# Heat source in the conducting drift region of a silicon IGBT: solution key

## Question

A steady, one-dimensional electrothermal calculation of a silicon IGBT drift region has lost its parameter file. Its surviving output is given below for two operating points, A and B. The values are made for this exercise and rounded as data are. They belong to a plane at 300 K where the gradients of temperature and of both carrier densities vanish, and where $n=p=N$.

| Quantity | A | B |
|---|---:|---:|
| total current density $J$ (A cm$^{-2}$) | 40 | 200 |
| carrier density $N$ (cm$^{-3}$) | 4 × 10¹⁶ | 10¹⁷ |
| net recombination rate $R$ (cm$^{-3}$ s$^{-1}$) | 4 × 10²¹ | 10²² |
| $V=\varphi_p-\varphi_n$ (V) | 0.786 | 0.833 |
| heat source $H$ (W cm$^{-3}$) | 950 | 3620 |

The electron share of the current is $f=J_n/J=$ 0.70 at both points. Independent standard uncertainties are 0.5 % for each $N$, $R$ and $H$, 1 mV for each $V$, and 0.005 for the common reading $f$. $J$ and $T$ are exact settings.

The calculation used constant mobilities, Boltzmann statistics, parabolic bands, diffusive thermopowers and a gap $E_g=$ 1.12 eV (compiled value at 300 K, Wing 2021), taken as exact. No light is emitted. Infer the mobilities $\mu_n,\mu_p$, the thermopower difference $P_p-P_n$ at A, and the sum $\rho=r_n+r_p$ of the scattering exponents, where the relaxation times vary as $E^{r_n}$ and $E^{r_p}$ with carrier kinetic energy $E$.

## (a) The heat source

Let $q>0$ be the elementary charge and let $\varphi_n,\varphi_p$ be the quasi-Fermi potentials, so that the quasi-Fermi energies are $-q\varphi_n$ and $-q\varphi_p$. With signed thermopowers, the conventional current densities are

$$\mathbf J_n=-q\mu_n n(\nabla\varphi_n+P_n\nabla T),\qquad \mathbf J_p=-q\mu_p p(\nabla\varphi_p+P_p\nabla T).$$

Steady carrier balance gives $\nabla\cdot\mathbf J_n=qR$ and $\nabla\cdot\mathbf J_p=-qR$. The energy flux is

$$\mathbf J_u=-\kappa\nabla T+(\varphi_n+TP_n)\mathbf J_n+(\varphi_p+TP_p)\mathbf J_p,$$

where $\kappa$ is the thermal conductivity at zero carrier currents. In steady state without light emission $\nabla\cdot\mathbf J_u=0$. Defining $H=-\nabla\cdot(\kappa\nabla T)$ therefore gives

$$H=-\nabla\cdot[(\varphi_n+TP_n)\mathbf J_n+(\varphi_p+TP_p)\mathbf J_p].$$

For electrons, the current law gives

$$-\mathbf J_n\cdot\nabla\varphi_n=\frac{J_n^2}{q\mu_n n}+P_n\mathbf J_n\cdot\nabla T.$$

The last term cancels against part of $-\mathbf J_n\cdot\nabla(TP_n)$, which leaves $-T\mathbf J_n\cdot\nabla P_n$. Holes follow in the same way. The divergences of the currents supply the recombination term:

$$\boxed{H=\frac{J_n^2}{q\mu_n n}+\frac{J_p^2}{q\mu_p p}+qR[\varphi_p-\varphi_n+T(P_p-P_n)]-T(\mathbf J_n\cdot\nabla P_n+\mathbf J_p\cdot\nabla P_p)}$$

## (b) Reduction at the given plane

Let $N_c,N_v$ be the effective densities of states. Boltzmann statistics give

$$q(\varphi_p-\varphi_n)=E_g+k_BT\ln\frac{np}{N_cN_v}.$$

The mean kinetic energy carried by the electron current, in units of $k_BT$, is

$$\frac{\int_0^\infty x^{5/2+r_n}e^{-x}\,dx}{\int_0^\infty x^{3/2+r_n}e^{-x}\,dx}=\frac52+r_n .$$

Adding the distance from the quasi-Fermi level to the band edge gives

$$P_n=-\frac{k_B}{q}\left[\ln\frac{N_c}{n}+\frac52+r_n\right],\qquad P_p=+\frac{k_B}{q}\left[\ln\frac{N_v}{p}+\frac52+r_p\right].$$

The logarithms cancel in the recombination bracket, here called $W$:

$$W=V+T(P_p-P_n)=\frac{E_g+(5+\rho)k_BT}{q}.$$

Thus $W$ is the same at A and B, although $V$ and $P_p-P_n$ differ.

The vanishing gradients make $\nabla P_n=\nabla P_p=0$ and $\nabla\varphi_n=\nabla\varphi_p$. With $M=\mu_n+\mu_p$, it follows that $\mu_n=fM$ and $\mu_p=(1-f)M$. The two Joule terms add to $J^2/(qNM)$, so

$$H=au+bW,\qquad a=\frac{J^2}{qN},\quad b=qR,\quad u=\frac1M.$$

## (c) Inversion

The two operating points give two linear equations. With $D=a_Ab_B-a_Bb_A$, their solution is

$$u=\frac{H_Ab_B-H_Bb_A}{D},\qquad W=\frac{a_AH_B-a_BH_A}{D}.$$

The equations are independent if $J^2/(NR)$ differs between the points. Here its value at B is 4 times its value at A.

The data give $M=$ 1504 cm$^2$ V$^{-1}$ s$^{-1}$ and $W=$ 1.223 V. Then

$$(P_p-P_n)_A=\frac{W-V_A}{T},\qquad \rho=\frac{qW-E_g}{k_BT}-5$$

give 1.46 mV K$^{-1}$ and -1.0, respectively.

The recombination bracket $W=(H-a/M)/b$ that each operating point alone would require is plotted against the total mobility $M$, with $J$, $N$, $R$ and $H$ fixed at the readings for that point. Each curve allows a range of pairs $(M,W)$, and only their crossing at $M=$ 1504 cm$^2$ V$^{-1}$ s$^{-1}$ and $W=$ 1.223 V satisfies both heat balances. The curve for B is the steeper one because its ratio $a/b$ is larger.

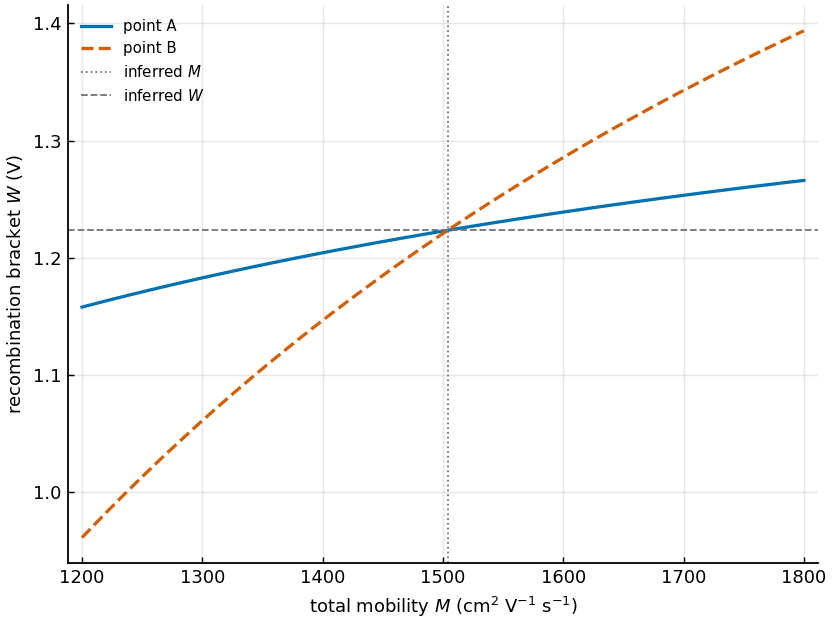

**Check of the potentials.** At equal temperature, the Boltzmann relation requires $V_B-V_A=(2k_BT/q)\ln(N_B/N_A)=$ 47.4 mV. The readings give 47.0 mV, which agrees within the standard uncertainty of their difference.

## (d) Errors

Differentiating $H=au+bW$ at each point gives

$$a\,\delta u+b\,\delta W=\delta h,\qquad \delta h=\delta H+au\frac{\delta N}{N}-bW\frac{\delta R}{R}.$$

Errors in $N$ and $R$ therefore act as errors in the heat source. For the common relative uncertainty $\epsilon$ of $N$, $R$ and $H$,

$$\sigma_h=\epsilon\sqrt{H^2+(au)^2+(bW)^2}.$$

The solution of part (c), with $\delta h$ in place of $H$, then yields

$$\sigma_u=\frac{\sqrt{b_B^2\sigma_{hA}^2+b_A^2\sigma_{hB}^2}}{|D|},\qquad
\sigma_W=\frac{\sqrt{a_B^2\sigma_{hA}^2+a_A^2\sigma_{hB}^2}}{|D|}.$$

To first order $\sigma_M/M=\sigma_u/u$. The derived parameters follow from

$$\left(\frac{\sigma_{\mu_n}}{\mu_n}\right)^2=\left(\frac{\sigma_M}{M}\right)^2+\left(\frac{\sigma_f}{f}\right)^2,\qquad
\left(\frac{\sigma_{\mu_p}}{\mu_p}\right)^2=\left(\frac{\sigma_M}{M}\right)^2+\left(\frac{\sigma_f}{1-f}\right)^2,$$

$$\sigma_{P_p-P_n}=\frac{\sqrt{\sigma_W^2+\sigma_V^2}}{T},\qquad \sigma_\rho=\frac{q\sigma_W}{k_BT}.$$

A relative error of 1.1 % in $W$ becomes an absolute error of 0.53 in $\rho$, because $\sigma_\rho=(qW/k_BT)(\sigma_W/W)$ and $qW/k_BT=$ 47.3.

## Answer

| Inferred parameter | Value | Standard uncertainty |
|---|---:|---:|
| $\mu_n$ (cm$^2$ V$^{-1}$ s$^{-1}$) | 1053 | 24 |
| $\mu_p$ (cm$^2$ V$^{-1}$ s$^{-1}$) | 451 | 12 |
| $P_p-P_n$ at A (mV K$^{-1}$) | 1.46 | 0.05 |
| $\rho=r_n+r_p$ | -1.0 | 0.5 |

At A, the term $qRT(P_p-P_n)$ supplies 30 % of the heat source. The data determine the difference $P_p-P_n$ but not the two thermopowers separately, since at this plane $H$ contains them through that difference alone.